## Does stretching of the crust change the critical pressure for blister growth?

Water vapor at 200 °C collects under a boron-implanted resist crust and lifts a circular blister of radius $a$. For a clamped plate of thickness $h$, rigidity $B=Eh^3/[12(1-\nu^2)]$ and adhesion energy $G$ per area, I get growth above

$$p_0=\frac{\sqrt{128BG}}{a^2}.$$

This counts bending energy alone. But a bulging crust also has to stretch. Where does that enter, and how much does it shift the threshold?

---

### Answer

It raises the threshold, by 4.7 % for the model crust below.

**Where the assumption enters.** Let $p$ be the inside minus the outside pressure. Take a uniform, isotropic, initially stress-free elastic crust, clamped at $r=a$ to a rigid base. Without stretching, $B\nabla^4w=p$ gives

$$w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64B}.$$

The blister volume is $V=\pi pa^6/(192B)$. Bending stores $pV/2$ and the load contributes $-pV$, so the total energy is $\Pi_0=-\pi p^2a^6/(384B)$. The energy released per new area at constant $p$ is

$$-\frac{1}{2\pi a}\frac{\partial\Pi_0}{\partial a}=\frac{p^2a^4}{128B}.$$

Equating this to $G$ gives $p_0$. The assumption is the missing stretching energy $U_s$ in $\Pi_0$.

**The first correction.** The shape above makes bending plus load energy stationary. To first order, we may therefore add $U_s$ evaluated at that same shape, with the in-plane displacement $u$ relaxed.

For moderate slopes the strains are $\varepsilon_r=u'+w'^2/2$ and $\varepsilon_\theta=u/r$. With Hooke's law and in-plane equilibrium, $N_\theta=(rN_r)'$, they give

$$r(N_r+N_\theta)'=-\tfrac12Eh\,w'^2.$$

With $x=r/a$, the solution that is regular at the center and has $u(a)=0$ is

$$N_r=\frac{Ehw_0^2}{a^2}\left[\frac{5-3\nu}{6(1-\nu)}-x^2+\frac{2x^4}{3}-\frac{x^6}{6}\right].$$

Integrating the elastic energy density $(N_r^2+N_\theta^2-2\nu N_rN_\theta)/(2Eh)$ over the disk yields

$$U_s=\frac{23-9\nu}{126(1-\nu)}\,\frac{\pi Ehw_0^4}{a^2}.$$

Since $w_0\propto pa^4$, $U_s$ grows as $a^{14}$ at fixed $p$. Differentiating $\Pi_0+U_s$ changes the growth condition to

$$\frac{p^2a^4}{128B}\left[1-\frac{(1+\nu)(23-9\nu)}{48}\frac{w_0^2}{h^2}\right]=G.$$

At $p_0$, $w_0^2=Ga^4/(32B)$. Solving to first order,

$$\boxed{p_c\simeq p_0\left[1+\frac{(1+\nu)(23-9\nu)}{3072}\,\frac{Ga^4}{Bh^2}\right]}$$

**Size in your setting.** I use a model crust with these assumed parameters: $E=$ 5 GPa, $\nu=$ 0.3, $h=$ 200 nm, $a=$ 2 µm and $G=$ 0.05 J/m².

| Quantity | Value |
|---|---|
| $w_0/h$ at $p_0$ | 0.413 |
| $p_0$, bending alone | 1.21 MPa |
| first-order shift | 56.8 kPa |
| corrected $p_c$ | 1.27 MPa |

If the outside is vacuum and the vapor is an ideal gas, its concentration at threshold is $p_c/(RT)$. At 200 °C, stretching raises this from 308 to 322 mol/m³.

The relative shift scales as $a^4$ at fixed crust properties, so doubling the blister radius multiplies this first-order term by 16.

This $a^4$ scaling of the first-order shift is plotted against blister radius, with $E=$ 5 GPa, $\nu=$ 0.3, $h=$ 200 nm and $G=$ 0.05 J/m² held fixed. The shift climbs from 0.29 % at half the model radius to 4.7 % at the marked model radius, and it keeps steepening for larger blisters.

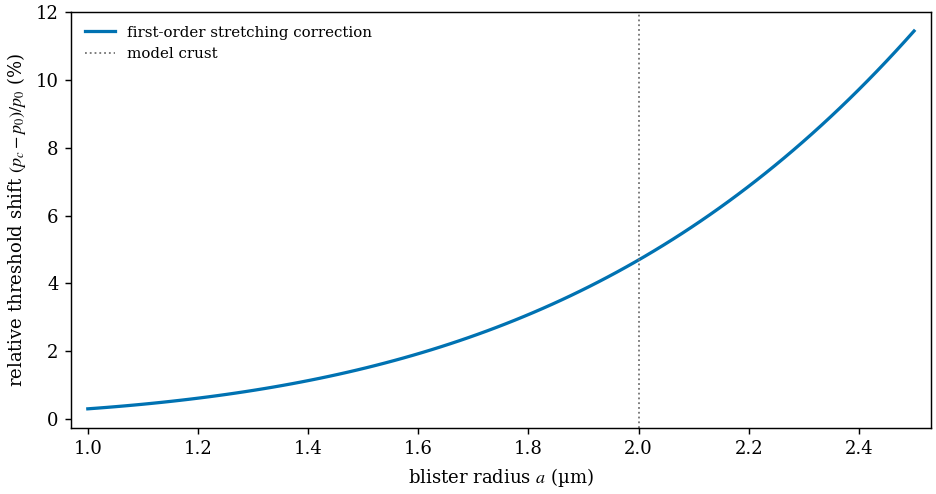

